# How far does a local change reach?

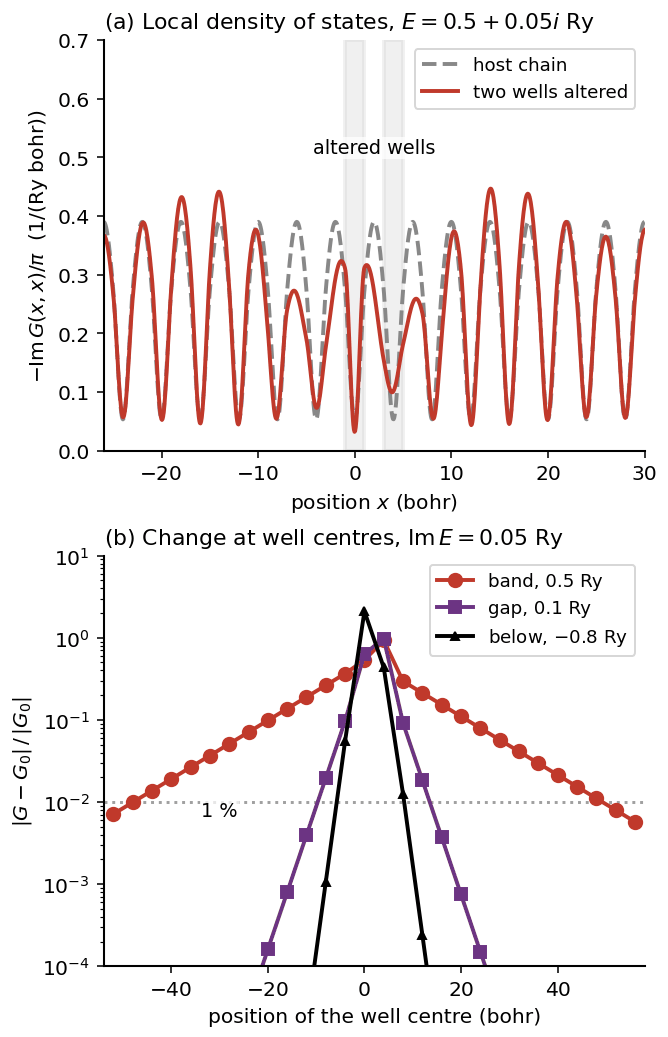

The model is an infinite one-dimensional chain of square wells, 4 bohr apart and 1 Ry deep. The well at 0 has been deepened to 1.8 Ry, the one at 4 bohr made shallower, 0.6 Ry. The response $G$ at a point to a source at that same point is calculated exactly; $G_0$ is its value in the unaltered host chain.

## Near the altered wells

**1. Panel (a) shows the density of electron states at each position, for energies around 0.5 Ry. How large is the effect outside the grey strips?**

Compare the peaks near $x=-6$ bohr. The dashed one reaches about 0.39, the red one about 0.27, a loss of some 30%. Near $x=14$ bohr the red peak is instead about 15% too high. Waves reflected by the altered wells interfere with the incoming ones, so they add density in some places and remove it in others.

**2. Panel (b) shows the relative change of $G$ at the well centres, for three energies. Does the energy with the largest change also disturb the most wells?**

No. Find the curve that is highest at position 0, then follow it one well to either side: it is already the lowest of the three. If changes below 1% are negligible, this curve needs only one unaltered well on each side, and the purple one needs two. For the red curve, count the markers above the dotted line.

## Far from the altered wells

**3. How do the red and purple ranges compare?**

On a logarithmic axis, a straight line means the same factor at every step. From $-8$ to $-12$ bohr, purple falls from about 0.02 to 0.004: a factor of 5 in one well. Red needs the stretch from $-20$ to $-40$ bohr, five wells, to fall by the same factor, from 0.1 to 0.02. Its factor per well is therefore only $5^{1/5}\approx1.4$.

The host has travelling waves at 0.5 Ry, and they carry the disturbance away. At 0.1 Ry, inside a gap, it has none, and the disturbance dies out close to its source.

**4. All three curves use an energy with imaginary part 0.05 Ry, which blurs the energy and damps the waves. What would halving it do to the slopes?**

For red, this damping is the only cause of the fall: in one dimension a wave can't thin out by spreading sideways. Half the damping gives roughly half the slope, so a factor of 5 would take about ten wells instead of five. Purple would hardly change, because waves in a gap decay even without damping.

The short ranges thus belong to the chain itself, while the long one depends on how sharply the energy is specified.